Degeneracies of the square and the cubic box

1. Model, conventions, result

One particle of constant isotropic mass m moves in a box 0 ≤ xᵢ ≤ L, i = 1, …, D, with D = 2 (square) or D = 3 (cube). The potential is zero inside and the wave function vanishes on the walls. The Hamiltonian H = −(ħ²/2m)∇² does not act on spin. Degeneracies below count orbital states.

Separation of variables gives

ψ = (2/L)^(D/2) Πᵢ sin(nᵢπxᵢ/L),
E = E₀N,  N = Σᵢ nᵢ²,  E₀ = π²ħ²/(2mL²).   (1)

Each nᵢ is a positive integer: nᵢ = 0 gives the zero function, and −nᵢ repeats the state nᵢ. The sines are complete on the interval, so their products are complete in the box. The degeneracy of level N, written g₂(N) for the square and g₃(N) for the cube, is therefore the number of ordered pairs or triples of positive integers whose squares add up to N.

A multiplet is the set of states obtained from one state by permuting its quantum numbers. Its size is 1 or 2 in the square and 1, 3 or 6 in the cube. Degeneracy within a multiplet is called systematic. The symmetry operations of the box are built from permutations of the axes and reflections xᵢ → L − xᵢ. A reflection multiplies ψ by (−1)^(nᵢ+1), so no such operation connects two different multiplets. A level that holds two or more multiplets is called accidental.

Notation. For a positive integer N, let d₁(N) and d₃(N) count the positive divisors congruent to 1 and to 3 mod 4. Put χ(d) = +1 for d ≡ 1, χ(d) = −1 for d ≡ 3 (mod 4), and χ(d) = 0 for even d. Multiplying residues shows that χ(dd′) = χ(d)χ(d′). Define

Δ(N) = d₁(N) − d₃(N) = Σ χ(d), summed over the divisors d of N.

Let σ(N) = 1 if N is the square of a positive integer and σ(N) = 0 otherwise. Since (2j)² = 4j² and (2j+1)² = 4j(j+1) + 1, with j(j+1) even,

an even square is 0 or 4 mod 8, and an odd square is 1 mod 8.   (2)

Four statements are to be proved.

(I) In the square, g₂(N) = d₁(N) − d₃(N) − σ(N).
(II) The two lowest accidental levels of the square are N = 50, with g₂ = 3, and N = 65, with g₂ = 4.
(III) In the cube, no level has N = 4^a(8b+7) with integers a, b ≥ 0.
(IV) The lowest accidental level of the cube is N = 27, with g₃ = 4.

2. Route A: factorisation and descent

A1. Gaussian integers

Attach to the lattice point (x, y) the Gaussian integer z = x + iy. Its norm is zz* = x² + y², where * denotes the complex conjugate. The norm of a product is the product of the norms. The units, the elements of norm 1, are ±1 and ±i. Finding the lattice points on the circle x² + y² = N means finding the factorisations N = zz*.

Given z and w ≠ 0, choose a Gaussian integer γ nearest to z/w. The real and imaginary parts of z/w − γ are at most 1/2 in magnitude, so the remainder z − γw has at most half the norm of w. Division with remainder thus works, and the unique factorisation theorem for Euclidean domains applies. Every nonzero Gaussian integer is a unit times a product of Gaussian primes, unique up to order and units, and a prime that divides a product divides one of the factors.

A2. The Gaussian primes

A Gaussian prime divides its own norm, which is a product of ordinary primes, so it divides one of them. It suffices to factor each ordinary prime p. The norm of p is p². Hence p either remains prime or equals ρρ*, where ρ has norm p and is prime. There are three cases.

Case p = 2. Here 2 = −i(1+i)², which gives the single prime 1 + i up to units.

Case p ≡ 3 (mod 4). By (2), a sum of two squares is 0, 1 or 2 mod 4. No element has norm p, and p remains prime.

Case p ≡ 1 (mod 4). Wilson's theorem states that (p−1)! ≡ −1 (mod p) for prime p. Pair each factor k ≤ (p−1)/2 with p − k ≡ −k. The number of pairs is even, so X = ((p−1)/2)! obeys X² ≡ −1 (mod p). Then p divides (X+i)(X−i). It divides neither factor, because the imaginary parts are ±1. So p is not a Gaussian prime, and p = ρρ*.

In the last case ρ* is not a unit times ρ. If it were, ρ would lie on an axis or on a diagonal, and its norm would be a square or twice a square. An odd prime is neither.

A3. Counting

Factor N into ordinary primes,

N = 2^c Πⱼ pⱼ^(eⱼ) Πₖ tₖ^(fₖ),  pⱼ ≡ 1, tₖ ≡ 3 (mod 4).

The primes 1 + i, ρⱼ, ρⱼ* and tₖ have norms 2, pⱼ, pⱼ and tₖ². An element of norm N therefore requires every fₖ to be even, and it then has the form

z = (unit) × (1+i)^c Πⱼ ρⱼ^(hⱼ) (ρⱼ*)^(eⱼ−hⱼ) Πₖ tₖ^(fₖ/2),  0 ≤ hⱼ ≤ eⱼ.   (3)

By unique factorisation, different choices of the unit and of the hⱼ give different z. The circle carries 4B(N) lattice points, where

B(N) = Πⱼ (eⱼ + 1) if all fₖ are even, and B(N) = 0 otherwise.   (4)

Now compare with Δ. Since χ is multiplicative, the divisor sum factors into one sum 1 + χ(p) + χ(p)² + … for each prime p dividing N. The prime 2 contributes 1. A prime pⱼ contributes eⱼ + 1. A prime tₖ contributes 1 − 1 + 1 − … with fₖ + 1 terms, which is 1 for even fₖ and 0 for odd fₖ. Hence Δ(N) = B(N).

Multiplication by i rotates the plane by a right angle. It divides the nonzero lattice points into four copies of the quadrant x ≥ 1, y ≥ 0, so this quadrant holds B(N) points of the circle. A point with y = 0 is no state of the box. There is one such point if N is a perfect square and none otherwise. Thus

g₂(N) = B(N) − σ(N) = d₁(N) − d₃(N) − σ(N),

which is (I). In particular g₂(2·5^e) = e + 1 for e ≥ 0, so every positive integer occurs as a degeneracy of the square.

A4. Lowest accidental levels of the square

A level holds at most one state with n₁ = n₂, and its other multiplets have size 2. It is therefore accidental if and only if g₂ ≥ 3. This requires B ≥ 3.

If B = 3, then (4) allows a single prime p ≡ 1 (mod 4), with exponent 2. So N = 2^c p²K², where K is 1 or a product of primes tₖ. For even c, N is a square and g₂ = 2. For odd c, g₂ = 3. The smallest such N is 2·5² = 50, and the next is 2³·5², which exceeds 65.

If B ≥ 4, then N contains either two different primes pⱼ, so that N ≥ 5·13 = 65, or one such prime with exponent at least 3, so that N ≥ 5³ > 65. At N = 65, B = 4 and σ = 0. This proves (II).

Formula (3) also supplies the states, from 5 = (2+i)(2−i) and 13 = (3+2i)(3−2i). For N = 50,

(1+i)(2+i)² = −1 + 7i,  (1+i)(2+i)(2−i) = 5 + 5i,  (1+i)(2−i)² = 7 − i.

Rotation into the first quadrant gives (7,1), (5,5) and (1,7). For N = 65,

(2+i)(3+2i) = 4 + 7i,  (2−i)(3+2i) = 8 + i.

These and their conjugates give (4,7), (8,1), (7,4) and (1,8).

A5. Missing levels of the cube

Let N = n₁² + n₂² + n₃² be odd. Then one or three of the nᵢ are odd. By (2), one odd number gives N ≡ 1 or 5, and three give N ≡ 3 (mod 8). Hence g₃(8b+7) = 0.

By (2) again, a sum of three squares is congruent mod 4 to the number of its odd terms. If the sum is divisible by 4, all three nᵢ are even. Halving them maps the states of level 4N one to one onto those of level N:

g₃(4N) = g₃(N).   (5)

Applying (5) a times gives g₃(4^a(8b+7)) = g₃(8b+7) = 0, which is (III).

A6. Lowest accidental level of the cube

Represent each multiplet by its sorted triple n₁ ≤ n₂ ≤ n₃. The bound N ≤ 27 requires n₃ ≤ 5 and n₁² + n₂² ≤ 27 − n₃². The complete list, with N after each triple, is:

n₃ = 1: (1,1,1) 3
n₃ = 2: (1,1,2) 6; (1,2,2) 9; (2,2,2) 12
n₃ = 3: (1,1,3) 11; (1,2,3) 14; (2,2,3) 17; (1,3,3) 19; (2,3,3) 22; (3,3,3) 27
n₃ = 4: (1,1,4) 18; (1,2,4) 21; (2,2,4) 24; (1,3,4) 26
n₃ = 5: (1,1,5) 27

No value below 27 appears twice. The value 27 belongs to (3,3,3), of size 1, and to (1,1,5), of size 3. This proves (IV).

The list also shows that the converse of (III) is false: N = 10 is not of the form 4^a(8b+7), yet it is no level.

3. Route B: partition function and complex analysis

B1. Degeneracies as series coefficients

For a temperature T > 0 put q = exp(−E₀/k_BT), where k_B is Boltzmann's constant. Then 0 < q < 1. Define

s(q) = Σ q^(n²) over n ≥ 1,  θ = 1 + 2s(q).

By (1), the partition function Tr exp(−H/k_BT) factors into one sum for each axis:

Σ g₂(N)q^N = s(q)²,  Σ g₃(N)q^N = s(q)³.   (6)

The coefficients of a convergent power series are unique, so any second expansion of these functions determines the degeneracies. From θ² = 1 + 4s + 4s²,

s² = (θ² − 1)/4 − s.   (7)

The task is to expand θ².

B2. Two functions with the same poles

In this route every product Π runs over k = 1, 2, …. Jacobi's triple product theorem, valid for |q| < 1 and complex z ≠ 0, states

Θ(z) ≡ Σ q^(n²) z^n = Π (1 − q^(2k))(1 + q^(2k−1)z)(1 + q^(2k−1)/z),   (8)

with the sum over all integers n. At z = 1 it gives

θ = Π (1 − q^(2k))(1 + q^(2k−1))².   (9)

Shifting n by one in the sum gives Θ(q²z) = Θ(z)/(qz). Form the quotient

P(z) = Θ(z)/Θ(z/q) = Π [(1 + q^(2k−1)z)(1 + q^(2k−1)/z)] / [(1 + q^(2k−2)z)(1 + q^(2k)/z)].

Under z → q²z the numerator Θ(z) gains the factor 1/(qz) and the denominator Θ(z/q) gains 1/z. Therefore P(q²z) = P(z)/q.

The poles of P in z ≠ 0 are simple and lie at z = −q^(2j), with j any integer. The pole at z = −1 comes from the factor 1 + z in the denominator. Setting z = −1 in all other factors gives its residue 1/C, where

C = Π [(1 − q^(2k))/(1 − q^(2k−1))]².

Next define a sum of simple fractions,

S(z) = Σ q^k/(1 + zq^(2k)), over all integers k.

The terms decrease like q^|k| in both directions, uniformly on compact sets that avoid z = 0 and the poles. So S is holomorphic for z ≠ 0 apart from simple poles at the same points z = −q^(2j). The term k = 0 gives the residue 1 at z = −1. Shifting k by one gives S(q²z) = S(z)/q.

The difference W = S − CP thus has no pole at z = −1 and obeys

W(q²z) = W(z)/q.

This relation carries regularity from z = −1 to every point −q^(2j). Hence W is holomorphic for all z ≠ 0 and has a Laurent series Σ wⱼz^j there. Comparing coefficients in the relation gives

wⱼ(q^(2j) − 1/q) = 0.

No integer j has 2j = −1, so every wⱼ vanishes. Therefore S(z) = CP(z).

B3. The divisor formula

Set z = 1. The denominator of P(1) is 2Π(1 + q^(2k))², so

2S(1) = Π [(1 − q^(2k))(1 + q^(2k−1))]² / [(1 − q^(2k−1))(1 + q^(2k))]².

To simplify this, use

Π (1 + q^k) = Π (1 − q^(2k))/(1 − q^k) = 1/Π (1 − q^(2k−1)).

Splitting the left side into even and odd powers gives

Π (1 − q^(2k−1))(1 + q^(2k)) = 1/Π (1 + q^(2k−1)).

Then 2S(1) is the square of the product in (9), that is, 2S(1) = θ². In the series for S(1), the term k = 0 is 1/2 and the terms k and −k are equal. Hence

θ² = 1 + 4 Σ q^k/(1 + q^(2k)), over k ≥ 1.   (10)

Expand each fraction as a geometric series:

q^k/(1 + q^(2k)) = q^k − q^(3k) + q^(5k) − … = Σ χ(d)q^(kd), over d ≥ 1.

The double series in k and d converges absolutely, so terms with the same N = kd may be collected. Their coefficients add up to Δ(N). Insert the result in (7) and use s = Σ σ(N)q^N:

s² = Σ q^k/(1 + q^(2k)) − s = Σ [Δ(N) − σ(N)]q^N.   (11)

Comparison with (6) proves (I).

B4. A vanishing rule, and the missing levels of the cube

Write N = 2^c M with M odd, and call M the odd part of N. Even divisors do not contribute to Δ, so Δ(N) = Δ(M). If M ≡ 3 (mod 4), then χ(d)χ(M/d) = χ(M) = −1 for every divisor d of M. The divisors d and M/d cancel in pairs, and Δ(N) = 0. Such an N is not a square, by (2). Thus

g₂(N) = 0 whenever the odd part of N is 3 mod 4.   (12)

From s³ = s·s²,

g₃(N) = Σ g₂(N − n²), over n ≥ 1 with n² < N.   (13)

Take N = 4^a(8b+7) and write n = 2^r u with u odd. Then u² ≡ 1 (mod 8), and there are three cases.

r < a: N − n² = 4^r [4^(a−r)(8b+7) − u²]. The bracket is 3 mod 4.

r = a: N − n² = 4^a [8b + 7 − u²]. The bracket is 6 mod 8, which is twice a number that is 3 mod 4.

r > a: N − n² = 4^a [8b + 7 − 4^(r−a)u²]. The bracket is 3 mod 4.

In each case the odd part of N − n² is 3 mod 4. By (12) every term of (13) vanishes, which proves (III).

B5. Counting multiplets by a trace

Let u₂(N) and u₃(N) be the numbers of multiplets in level N. Each multiplet contains one independent combination that is symmetric under all permutations of the axes, namely the sum of its states. The projector onto these combinations is the average of the permutation operators. The trace of this projector times exp(−H/k_BT) therefore counts each multiplet once, with weight q^N.

A permutation contributes to the trace through the states that it leaves unchanged. An exchange of two axes forces two quantum numbers to be equal and gives the factor s(q²). A cyclic permutation of three axes forces all three to be equal and gives s(q³). The square has the identity and one exchange. The cube has the identity, three exchanges and two cyclic permutations. Hence

Σ u₂(N)q^N = [s(q)² + s(q²)]/2,   (14)

Σ u₃(N)q^N = [s(q)³ + 3s(q)s(q²) + 2s(q³)]/6.   (15)

A level is accidental when its coefficient is at least 2.

B6. Lowest accidental levels

The coefficients of s(q²) are 0 or 1. By (14) and (11), u₂ ≥ 2 then requires g₂ ≥ 3, and so Δ(M) ≥ 3 for the odd part M. Thus M must be 1 mod 4 and have at least three divisors. Up to 65 the candidates and their divisor sums are:

M       9   21   25   33   45   49   57   65
Δ(M)    1    0    3    0    2    1    0    4

The values M = 25 and M = 65 remain, and they give N = 25, 50 and 65 in this range. For N = 25, σ = 1, so g₂ = 2 and u₂ = 1. For N = 50 = 2·5², g₂ = 3 and u₂ = (3+1)/2 = 2. For N = 65, g₂ = 4 and u₂ = (4+0)/2 = 2. This proves (II).

For the cube up to N = 27, (13) needs g₂ up to 26. Formula (11) gives

s² = q² + 2q⁵ + q⁸ + 2q¹⁰ + 2q¹³ + 2q¹⁷ + q¹⁸ + 2q²⁰ + 2q²⁵ + 2q²⁶ + ….

Multiply by s = q + q⁴ + q⁹ + q¹⁶ + q²⁵ + … to get g₃. Let α(N) and β(N) be the coefficients of q^N in s(q)s(q²) and in s(q³). By (15), u₃ = (g₃ + 3α + 2β)/6. For N ≤ 27 all three coefficients vanish outside the following table.

N     3   6   9  11  12  14  17  18  19  21  22  24  26  27
g₃    1   3   3   3   1   6   3   3   3   6   3   3   6   4
α     1   1   1   1   1   0   1   1   1   0   1   1   0   2
β     1   0   0   0   1   0   0   0   0   0   0   0   0   1
u₃    1   1   1   1   1   1   1   1   1   1   1   1   1   2

The last column comes from

g₃(27) = g₂(26) + g₂(23) + g₂(18) + g₂(11) + g₂(2) = 2 + 0 + 1 + 0 + 1 = 4.

It is the first column with u₃ = 2, which proves (IV).

4. Energies in a model semiconductor

Take an electron in a model cubic semiconductor nanocrystal that obeys the premises of section 1. The assumed edge is L = 12 nm and the assumed effective mass is m = 0.2 mₑ, with mₑ the free electron mass. Energies are measured from the band edge, and all values are those of the model.

Equation (1) gives E₀ = 13.1 meV and a ground level at 3E₀ = 39.2 meV. The first accidental level lies at 27E₀ = 353 meV and holds four orbital states, or eight states with spin. By (III) there is no level at N = 28 = 4·7. The next level is N = 29, from (2,3,4), and it lies 2E₀ = 26.1 meV higher.

Now take an infinitely long channel of the same model semiconductor with an L × L cross section. Free motion along it, with wave number κ, gives E = E₀N + ħ²κ²/(2m). So g₂(N) subbands begin at the energy E₀N. Three begin together at 50E₀ = 653 meV, and four at 65E₀ = 849 meV.

At T = 300 K, q = 0.6035. The transverse partition function of the channel is 0.55805 from the squared sum s², and 0.55805 from the series of fractions in (11).

5. What each route assumes

Both routes. Both start from the spectrum (1): one particle, a constant isotropic mass, zero potential inside, a wave function that vanishes on the walls, and equal edges. Both use the residues (2). The wall condition excludes nᵢ = 0 and so produces the term −σ(N) in (I).

Equal edges make the energy a multiple of a sum of squares with equal weights. If the third edge of the cube is changed to L′ and λ = (L/L′)², then E/E₀ = n₁² + n₂² + λn₃². The level 27 becomes 26 + λ (two states), 18 + 9λ and 2 + 25λ. The successive differences are 8(1 − λ) and 16(1 − λ), so the two multiplets share no energy for λ ≠ 1.

Three straight lines meet in a single point at λ = 1, the lowest accidental level of the cube, when the energies E/E₀ of its four states are plotted against λ with L and m held fixed. The flattest line holds the two states (5,1,1) and (1,5,1), which stay degenerate because the first two edges remain equal. On either side of the crossing the state (3,3,3) lies between this pair and (1,1,5), so the accidental degeneracy is lifted as soon as L′ differs from L.

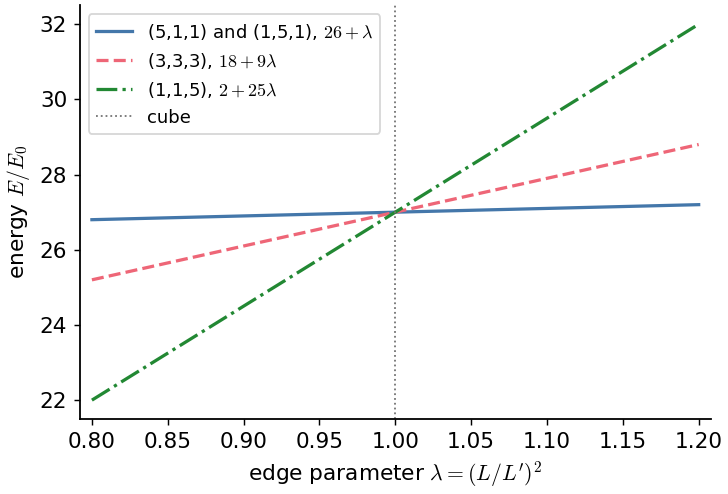

Route A. It takes as known the unique factorisation theorem for Euclidean domains and Wilson's theorem. The cube is treated by congruences, the descent (5) and a finite list, without use of (I). No infinite series or limit enters. Through (3) the route yields the quantum numbers of the degenerate states of the square as well as their number.

Route B. It takes as known the triple product theorem (8), the existence and uniqueness of Laurent expansions, and the rearrangement of absolutely convergent series. It needs 0 < q < 1, which holds for every T > 0. The temperature serves as the variable of a series, so the particle need not be in thermal equilibrium. No Gaussian prime enters. The cube is reduced to the square through (13), so here (III) and (IV) rest on (I). The route yields the numbers of states and of multiplets as series coefficients, and it gives the partition function of the square in the form (11).